\section*{Venturi throat of finite length: pressure drop from droplet acceleration}

\subsection*{Problem}

Exhaust gas flows through the throat of a venturi scrubber at the volume rate $Q_G$ and the speed $u$. Scrubbing liquid enters the throat at the volume rate $Q_L$ as drops of diameter $d$ that are at rest, and the gas accelerates them along the throat length $l$. The densities of gas and liquid are $\rho_G$ and $\rho_L$. A drop moving at the speed $v$ has the drag coefficient
\begin{equation}\label{eq:cd}
C_D=C_{D0}\sqrt{\frac{u}{u-v}},
\end{equation}
so that $C_{D0}$ is the value at the entrance. Show that the pressure drop across the throat is
\begin{equation}\label{eq:result}
\Delta p=2\rho_L u^2\,\frac{Q_L}{Q_G}\left[1-X^2+X\sqrt{X^2-1}\right],
\end{equation}
where
\begin{equation}\label{eq:X}
X=1+\frac{3C_{D0}\,\rho_G\,l}{16\,d\,\rho_L}.
\end{equation}

\begin{enumerate}
\item[(a)] Derive the result from a momentum balance, with the drop speed as a function of position.
\item[(b)] Derive it again from an energy balance, following one drop in time.
\item[(c)] State what each route assumes.
\item[(d)] Find the limits of a short and of a long throat, and evaluate the result for a throat of length 50 cm and drops of diameter 60 $\mu$m.
\end{enumerate}

\subsection*{Conventions and premises}

The coordinate $x$ points along the flow, with the entrance of the throat at $x=0$ and its exit at $x=l$. Speeds are measured relative to the wall unless another frame is named. The pressure drop is the difference of static pressures, $\Delta p=p(0)-p(l)$, and is positive when the pressure falls along the flow. The subscript $l$ marks a value at the exit. The model consists of five premises.

\begin{enumerate}
\item[P1.] The throat is straight and has the constant cross-section $A$. The flow is steady. The pressure, the gas speed and the drop speed, averaged over the spacing of the drops, are uniform across each section.
\item[P2.] The gas has constant density and exchanges no mass with the liquid. The drops are treated as points that have mass and drag but displace no gas. Continuity then gives the same gas speed $u=Q_G/A$ at every $x$.
\item[P3.] The drops are identical rigid spheres that start at $x=0$ with $v=0$. They do not spin, break up, merge or strike the wall.
\item[P4.] The force on a drop is the drag given by the instantaneous slip $u-v$ through Eq.~\eqref{eq:cd}, with $C_D$ referred to the frontal area $\pi d^2/4$. Added mass, history forces and the force of the mean pressure gradient on the drop are left out, and gravity is left out for both phases.
\item[P5.] The wall exerts no friction. The pressures are taken at the two ends of the throat, so that $\Delta p$ includes neither the converging inlet nor any recovery in a diffuser.
\end{enumerate}

\subsection*{Equation of motion of a drop}

Both routes start from Newton's second law for one drop. Its mass and the drag on it are
\begin{equation}\label{eq:mF}
m=\frac{\pi}{6}\rho_L d^3,\qquad
F=C_D\,\frac{\pi d^2}{4}\,\frac{\rho_G (u-v)^2}{2}.
\end{equation}
Dividing the force by the mass gives
\begin{equation}
\frac{dv}{dt}=\frac{F}{m}=\frac{3}{4}\,\frac{C_D\,\rho_G}{\rho_L d}\,(u-v)^2 .
\end{equation}
The drag law \eqref{eq:cd} lowers the power of the slip from $2$ to $3/2$:
\begin{equation}\label{eq:motion}
\frac{dv}{dt}=k\,u^{1/2}(u-v)^{3/2},\qquad
k=\frac{3C_{D0}\,\rho_G}{4\rho_L d}.
\end{equation}
The constant $k$ is an inverse length, and $ku^2$ is the acceleration at the entrance. Comparison with Eq.~\eqref{eq:X} shows that
\begin{equation}\label{eq:Xk}
X=1+\frac{kl}{4},
\end{equation}
so that $X>1$ for any throat of positive length.

\subsection*{(a) First derivation: momentum balance in position}

\paragraph{Step 1. Balance over the whole throat.}
Take as control volume the interior of the throat, with the gas and all the drops in it. In steady flow the momentum inside is constant, and the net external axial force equals the outflow of axial momentum minus its inflow.

The drag on a drop and the reaction of that drop on the gas are internal forces, and they cancel by Newton's third law. The wall is parallel to the axis, so the pressure on it has no axial component, and by P5 it exerts no shear. What remains is the pressure on the two end faces, with the resultant $[p(0)-p(l)]A$.

The gas carries momentum in at the rate $\rho_G Q_G u$ and, by P2, out at the same rate. The liquid has the mass flow $\rho_L Q_L$. It brings in no momentum, because it enters at rest, and it carries momentum out at the rate $\rho_L Q_L v_l$. Therefore
\begin{equation}
\Delta p\,A=\left(\rho_G Q_G u+\rho_L Q_L v_l\right)-\rho_G Q_G u=\rho_L Q_L v_l .
\end{equation}
With $A=Q_G/u$ this becomes
\begin{equation}\label{eq:mom}
\Delta p=\rho_L u^2\,\frac{Q_L}{Q_G}\,f,\qquad f=\frac{v_l}{u}.
\end{equation}
The problem is reduced to finding the fraction $f$ of the gas speed that the drops have reached at the exit.

\paragraph{Step 2. Elimination of time.}
By Eq.~\eqref{eq:motion} the acceleration is positive as long as $v<u$. A drop thus moves forward from the moment of its release and passes each section once, so its speed is a function of $x$, and $dv/dt=v\,dv/dx$. In terms of the reduced speed $y=v/u$ the equation of motion reads
\begin{equation}\label{eq:yx}
y\,\frac{dy}{dx}=k\,(1-y)^{3/2},\qquad y(0)=0 .
\end{equation}
The slope $dy/dx$ is infinite at the entrance, but the inverse slope $dx/dy$ is finite there. We therefore take $y$ as the variable of integration and separate:
\begin{equation}\label{eq:sep}
kx=\int_0^{y}\frac{y'\,dy'}{(1-y')^{3/2}} .
\end{equation}
The integrand is positive for $0<y'<1$, and the integral diverges as $y\to1$. Each distance $x>0$ therefore belongs to one value of $y$ between $0$ and $1$, and a drop does not reach the gas speed in a finite length.

\paragraph{Step 3. The integral.}
Substitute $s'=\sqrt{1-y'}$, so that $y'=1-s'^2$ and $dy'=-2s'\,ds'$. The lower limit becomes $s'=1$ and the upper limit becomes $s=\sqrt{1-y}$. Exchanging the limits absorbs the minus sign:
\begin{equation}
kx=2\int_s^1\left(\frac{1}{s'^2}-1\right)ds'
=2\left[-\frac{1}{s'}-s'\right]_s^1 .
\end{equation}
The distance needed to reach the reduced speed $y=1-s^2$ is thus given by
\begin{equation}\label{eq:xs}
kx=2\left(s+\frac1s-2\right)=\frac{2(1-s)^2}{s}.
\end{equation}
The right side vanishes at $s=1$, as the initial condition requires.

\paragraph{Step 4. Inversion at the exit.}
Put $x=l$ and $s=s_l$ in Eq.~\eqref{eq:xs}. With Eq.~\eqref{eq:Xk},
\begin{equation}
s_l+\frac{1}{s_l}=2+\frac{kl}{2}=2X,
\end{equation}
which is the quadratic equation
\begin{equation}\label{eq:quad}
s_l^2-2Xs_l+1=0 .
\end{equation}
Its roots are $X\pm\sqrt{X^2-1}$. They are real and positive and their product is $1$, so one lies above $1$ and the other below. The root above $1$ would make $f=1-s_l^2$ negative, which Step 2 excludes. Hence
\begin{equation}\label{eq:sl}
s_l=X-\sqrt{X^2-1}.
\end{equation}
Equation \eqref{eq:quad} gives $s_l^2=2Xs_l-1$, and the exit fraction follows without further squaring:
\begin{equation}\label{eq:f}
f=1-s_l^2=2(1-Xs_l)=2\left[1-X^2+X\sqrt{X^2-1}\right].
\end{equation}

\paragraph{Step 5. Result.}
Inserting Eq.~\eqref{eq:f} into the momentum balance \eqref{eq:mom} gives
\begin{equation}
\boxed{\Delta p=2\rho_L u^2\,\frac{Q_L}{Q_G}\left[1-X^2+X\sqrt{X^2-1}\right]}
\end{equation}
with $X$ from Eq.~\eqref{eq:X}. This is Eq.~\eqref{eq:result}.

\subsection*{(b) Second derivation: energy balance in time}

This route uses the premises and the equation of motion \eqref{eq:motion}, but no equation of part (a). It finds the power that the pressure difference supplies by adding up the kinetic energy given to the drops and the heat generated around them.

\paragraph{Step 1. Dissipation caused by one drop.}
View a drop from the inertial frame that moves with the gas at the constant speed $u$. In this frame the gas around the drop is at rest, apart from the disturbance that the drop makes, and the drop travels upstream at the speed $u-v$. The gas pushes the drop downstream with the force $F$. The drop therefore pushes the gas upstream, along its own direction of travel, and does work on it at the rate $F(u-v)$.

We add the following premise.

\begin{enumerate}
\item[P6.] The disturbance around a drop stores no energy and carries none out of the throat. Viscosity turns the work done on it into heat, and there is no other dissipation.
\end{enumerate}

Viscous dissipation depends on velocity gradients, which are the same in the frame of the gas and in the frame of the wall. The heat generated by one drop during its time of flight $t_l$ is then, in either frame,
\begin{equation}\label{eq:Ddef}
D=\int_0^{t_l}F\,(u-v)\,dt .
\end{equation}

\paragraph{Step 2. Balance of mechanical energy.}
Drops enter at the number rate
\begin{equation}\label{eq:N}
\dot N=\frac{\rho_L Q_L}{m}.
\end{equation}
In steady flow the throat holds $\dot N\,dt$ drops with ages between $t$ and $t+dt$, for ages from $0$ to $t_l$. Summing $F(u-v)$ over all drops present at one instant is therefore the same as integrating over the history of one drop and multiplying by $\dot N$. The dissipated power is $\dot N D$.

The pressure does work on the gas at the rate $p(0)Q_G$ at the entrance, and the gas does work at the rate $p(l)Q_G$ at the exit. The wall is at rest and does no work. At constant density there is no work of compression, and the gas carries as much kinetic energy out as it brings in. Each drop enters with no kinetic energy and leaves with $K=mv_l^2/2$. The net work goes into this kinetic energy and into heat:
\begin{equation}\label{eq:energy}
\Delta p\,Q_G=\dot N\,(K+D).
\end{equation}
To evaluate $K$ and $D$ we need the speed as a function of time and the time of flight.

\paragraph{Step 3. Speed as a function of time.}
Let $w=u-v$ be the slip. Since $u$ is constant, Eq.~\eqref{eq:motion} becomes $dw/dt=-k\,u^{1/2}w^{3/2}$, and so
\begin{equation}
\frac{d}{dt}\,w^{-1/2}=-\frac12\,w^{-3/2}\,\frac{dw}{dt}=\frac{k\,u^{1/2}}{2}.
\end{equation}
Thus $w^{-1/2}$ grows linearly in time from its initial value $u^{-1/2}$. With the dimensionless time variable
\begin{equation}\label{eq:theta}
\theta=1+\frac{kut}{2},\qquad dt=\frac{2\,d\theta}{ku},
\end{equation}
the slip, the speed and the drag are
\begin{equation}\label{eq:hist}
w=\frac{u}{\theta^2},\qquad
v=u\left(1-\frac{1}{\theta^2}\right),\qquad
F=m\frac{dv}{dt}=\frac{mku^2}{\theta^3}.
\end{equation}

\paragraph{Step 4. Time of flight.}
In the time $t$ the gas advances by $ut$, and the drop falls behind it by the integral of the slip,
\begin{equation}
\int_0^t w\,dt'=\frac{2}{k}\int_1^\theta\frac{d\theta'}{\theta'^2}
=\frac{2}{k}\,\frac{\theta-1}{\theta}=\frac{ut}{\theta}.
\end{equation}
The position of the drop is therefore
\begin{equation}\label{eq:xt}
x(t)=ut-\frac{ut}{\theta}=\frac{ku^2t^2}{2+kut}.
\end{equation}
The condition $x(t_l)=l$ gives
\begin{equation}
k\,(ut_l)^2-kl\,(ut_l)-2l=0 .
\end{equation}
The product of the two roots for $ut_l$ is $-2l/k$, so one root is positive and the other negative. The drop leaves after it has entered, which selects the positive one:
\begin{equation}\label{eq:tl}
t_l=\frac{l}{2u}\left(1+\sqrt{1+\frac{8}{kl}}\right).
\end{equation}
Insert this into Eq.~\eqref{eq:theta} and use $kl/4=X-1$:
\begin{equation}\label{eq:thl}
\theta_l=1+(X-1)+\sqrt{(X-1)^2+2(X-1)}=X+\sqrt{X^2-1}.
\end{equation}

\paragraph{Step 5. Kinetic energy and heat.}
From Eq.~\eqref{eq:hist} the kinetic energy of a drop at the exit is
\begin{equation}\label{eq:K}
K=\frac{mu^2}{2}\left(1-\frac{1}{\theta_l^2}\right)^2 .
\end{equation}
The same expressions turn the dissipation integral \eqref{eq:Ddef} into
\begin{equation}\label{eq:D}
D=\int_1^{\theta_l}\frac{mku^2}{\theta^3}\,\frac{u}{\theta^2}\,\frac{2\,d\theta}{ku}
=2mu^2\int_1^{\theta_l}\frac{d\theta}{\theta^5}
=\frac{mu^2}{2}\left(1-\frac{1}{\theta_l^4}\right).
\end{equation}
When the square in Eq.~\eqref{eq:K} is expanded and the two energies are added, the terms in $\theta_l^{-4}$ cancel:
\begin{equation}\label{eq:sum}
K+D=mu^2\left(1-\frac{1}{\theta_l^2}\right)
=mu^2\,\frac{1}{\theta_l}\left(\theta_l-\frac{1}{\theta_l}\right).
\end{equation}

\paragraph{Step 6. Result.}
The product of $X+\sqrt{X^2-1}$ and $X-\sqrt{X^2-1}$ is $1$. Hence $1/\theta_l=X-\sqrt{X^2-1}$ and $\theta_l-1/\theta_l=2\sqrt{X^2-1}$. Equations \eqref{eq:N}, \eqref{eq:energy} and \eqref{eq:sum} then give
\begin{equation}
\Delta p\,Q_G=2\rho_L Q_L u^2\sqrt{X^2-1}\left(X-\sqrt{X^2-1}\right).
\end{equation}
Multiplying out and dividing by $Q_G$,
\begin{equation}
\boxed{\Delta p=2\rho_L u^2\,\frac{Q_L}{Q_G}\left[1-X^2+X\sqrt{X^2-1}\right]}
\end{equation}
which is again Eq.~\eqref{eq:result}.

\subsection*{(c) What each route assumes}

\paragraph{Both routes.}
Both rest on P1 to P5, and these premises state the range of validity of Eq.~\eqref{eq:result}. The constant gas speed of P2 lets the motion of a drop be solved without knowing the pressure, so $X$ does not contain the liquid loading, and $\Delta p$ is proportional to $Q_L/Q_G$. The identical drops and common starting point of P3 let one trajectory stand for all the liquid. The drag law enters through Eq.~\eqref{eq:motion}, whose exponent $3/2$ leads to a quadratic equation in each route.

\paragraph{The momentum route.}
This route needs every external axial force on the control volume. It uses the constant cross-section to remove the axial force of the wall pressure, and P5 to remove the shear force. It needs the momentum fluxes at the two ends, which it takes from the uniform speeds of P1. It makes no statement about where the mechanical energy goes, and so does not use P6. The balance \eqref{eq:mom} was obtained before the drag law was used, and it holds for any drag law that delivers the drops to the exit at one common speed. The change of variable from time to position requires forward motion of the drops, which follows from Eq.~\eqref{eq:motion}.

\paragraph{The energy route.}
This route needs every destination of the mechanical energy, and it uses no force balance on the control volume. Here P5 serves to exclude dissipation at the wall. The rigid, non-spinning drops of P3 exclude energy in rotation, in internal circulation and in new surface. Premise P6 fixes the dissipation per drop at $F(u-v)$. Steadiness is used twice: it keeps the mechanical energy in the throat constant, and it equates the sum over the drops present with an integral over one history. In return the route yields the time of flight and the division of the supplied power between motion and heat.

\paragraph{Why the routes agree.}
With $F\,dt=m\,dv$ and constant $u$, Eq.~\eqref{eq:Ddef} can be integrated without any drag law:
\begin{equation}\label{eq:general}
D=m\int_0^{v_l}(u-v)\,dv=muv_l-\frac{mv_l^2}{2},\qquad K+D=muv_l .
\end{equation}
Inserted into Eq.~\eqref{eq:energy}, this reproduces Eq.~\eqref{eq:mom}. The two balances thus agree for any drag law, and their agreement checks the bookkeeping and the integrations without testing Eq.~\eqref{eq:cd}. Equation \eqref{eq:general} also gives the share of the supplied power that becomes heat,
\begin{equation}\label{eq:share}
\frac{D}{K+D}=1-\frac{f}{2},
\end{equation}
which exceeds $1/2$ because $f<1$.

\paragraph{The premise of point drops.}
The volume fraction $\phi$ that the liquid would occupy follows from its continuity equation, $Q_L=\phi Av$. Its mean over the throat is the liquid volume $Q_Lt_l$ divided by $Al$:
\begin{equation}\label{eq:phi}
\phi=\frac{Q_L}{Q_G}\,\frac{1}{y},\qquad
\bar\phi=\frac{Q_L}{Q_G}\,\frac{ut_l}{l}.
\end{equation}
The balance of part (a), applied to a slice of the throat, gives $-dp/dx=(\rho_LQ_L/A)\,dv/dx=\phi\rho_LF/m$. The force of this gradient on a drop of volume $m/\rho_L$ is $\phi F$. Leaving out the displaced gas in P2 and leaving out the pressure force in P4 therefore both amount to dropping $\phi$ against $1$. The local value diverges at the entrance, where $y=0$, while the mean is finite. The fraction exceeds a chosen level $\phi_*$ in the entrance layer where $y<y_*=Q_L/(Q_G\phi_*)$, and for $y_*<1$ Eq.~\eqref{eq:xs} with $s=\sqrt{1-y_*}$ gives the thickness of that layer.

\subsection*{(d) Limits and numerical evaluation}

\paragraph{Dependence on length.}
Write $\Delta p=f\,\Delta p_\infty$ with
\begin{equation}\label{eq:inf}
\Delta p_\infty=\rho_Lu^2\,\frac{Q_L}{Q_G},\qquad f=1-\frac{1}{\theta_l^2}.
\end{equation}
From Eq.~\eqref{eq:thl}, $d\theta_l/dX=\theta_l/\sqrt{X^2-1}$, so that
\begin{equation}\label{eq:slope}
\frac{df}{dX}=\frac{2}{\theta_l^2\sqrt{X^2-1}}>0 .
\end{equation}
At fixed $C_{D0}$, densities, gas speed and loading, the pressure drop therefore rises with the ratio $l/d$.

\paragraph{Short throat.}
As $kl\to0$, $X$ tends to $1$ and $X^2-1$ approaches $kl/2$. The square root dominates the bracket in Eq.~\eqref{eq:f}, and
\begin{equation}
\Delta p\simeq\Delta p_\infty\sqrt{2kl}.
\end{equation}
This corresponds to $v_l^2=2(ku^2)\,l$, the speed reached under the constant entrance acceleration $ku^2$.

\paragraph{Long throat.}
Since $\theta_l=2X-1/\theta_l$ and $0<1/\theta_l<1$, the value of $\theta_l$ lies between $2X-1$ and $2X$. It follows that
\begin{equation}\label{eq:bounds}
\frac{1}{4X^2}<1-f<\frac{1}{(2X-1)^2}.
\end{equation}
As $X\to\infty$ the pressure drop approaches $\Delta p_\infty$ from below, with a relative deficit that tends to $1/(4X^2)$. The limit $\Delta p_\infty$ contains neither the drop size nor the drag coefficient.

\paragraph{Data.}
The throat has the length $l=50$ cm and the drops have the diameter $d=60$ $\mu$m. The operating conditions are $u=60$ m/s, $Q_G=0.1$ m$^3$/s and $Q_L/Q_G=0.001$. We assume the model parameters $\rho_G=1.2$ kg/m$^3$, $\rho_L=1000$ kg/m$^3$ and $C_{D0}=0.7$, and the results below belong to this model. Equations \eqref{eq:motion}, \eqref{eq:X} and \eqref{eq:inf} give $k=10.5$ m$^{-1}$, $X=2.3125$ and $\Delta p_\infty=3.60$ kPa.

\paragraph{By the momentum route.}
Equation \eqref{eq:sl} gives $s_l=0.2274$, so that $f=0.948$ and the drops leave at 56.9 m/s. They carry momentum out at the rate 5.69 N through the cross-section $A=16.7$ cm$^2$. The quotient is
\begin{equation}
\Delta p=3.41\ \mathrm{kPa}.
\end{equation}

\paragraph{By the energy route.}
Equation \eqref{eq:tl} gives the time of flight $t_l=10.8$ ms, against 8.33 ms for the gas, and $\theta_l=4.398$. The drops take up kinetic energy at the rate $\dot NK=161.9$ W, and heat is generated at the rate $\dot ND=179.5$ W. The sum is 341.4 W, and division by $Q_G$ gives $\Delta p=3.41$ kPa again. Heat accounts for 52.6\,\% of the supplied power, in accord with Eq.~\eqref{eq:share}.

\paragraph{Pressure along the throat.}
The motion of a drop up to a section $x$ does not depend on the length that follows. Equations \eqref{eq:result} and \eqref{eq:X} with $x$ in place of $l$ therefore give the pressure profile.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ (cm) & $X$ & $v/u$ & $p(0)-p(x)$ (kPa) \\
\hline
2 & 1.0525 & 0.475 & 1.71 \\
10 & 1.2625 & 0.758 & 2.73 \\
30 & 1.7875 & 0.906 & 3.26 \\
50 & 2.3125 & 0.948 & 3.41 \\
\hline
\end{tabular}
\end{center}

More than half of the pressure drop arises in the first 10 cm. At the exit the deficit $1-f$ is 5.17\,\%, between the bounds of 4.67\,\% and 7.61\,\% from Eq.~\eqref{eq:bounds}. Doubling the length would raise the pressure drop by 3.37\,\%, to 3.53 kPa.

The full result \eqref{eq:result} is compared with its short-throat and long-throat forms in the figure, where the length $l$ varies on logarithmic axes at $d=60$ $\mu$m, $u=60$ m/s and $Q_L/Q_G=0.001$, with the assumed densities and $C_{D0}$ unchanged. The pressure drop first grows as $\sqrt{l}$ and then levels off toward $\Delta p_\infty$, bending over near $l=1/(2k)=4.8$ cm, where the short-throat form crosses that limit. Both forms lie above the full result, and the given throat of 50 cm is in the range where the long-throat form follows it closely.

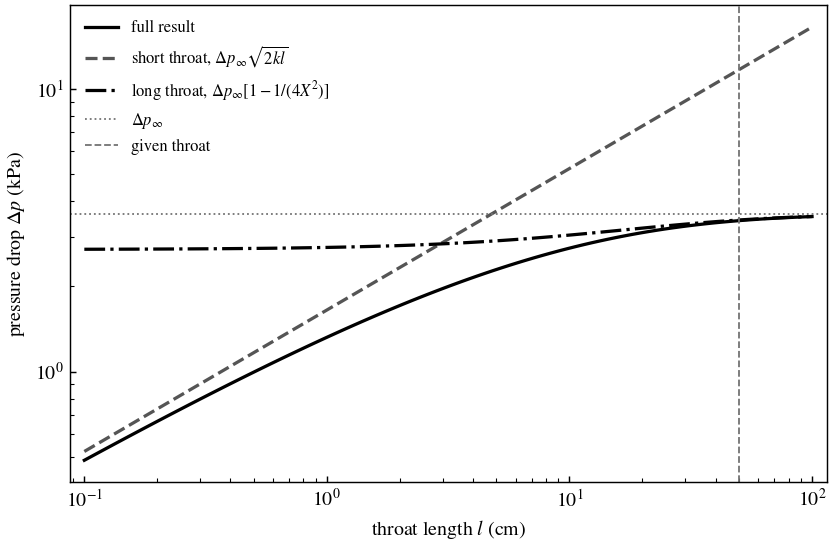

\paragraph{Liquid volume fraction.}
Equation \eqref{eq:phi} gives the mean value $\bar\phi=0.129$\,\%. The local value exceeds the level $\phi_*=0.01$ where $y<0.10$, which is within the first 0.529 mm of the throat. Over the remaining length the liquid volume fraction, and with it the ratio of the omitted pressure force to the drag, stays below $\phi_*$ and falls to 0.105\,\% at the exit.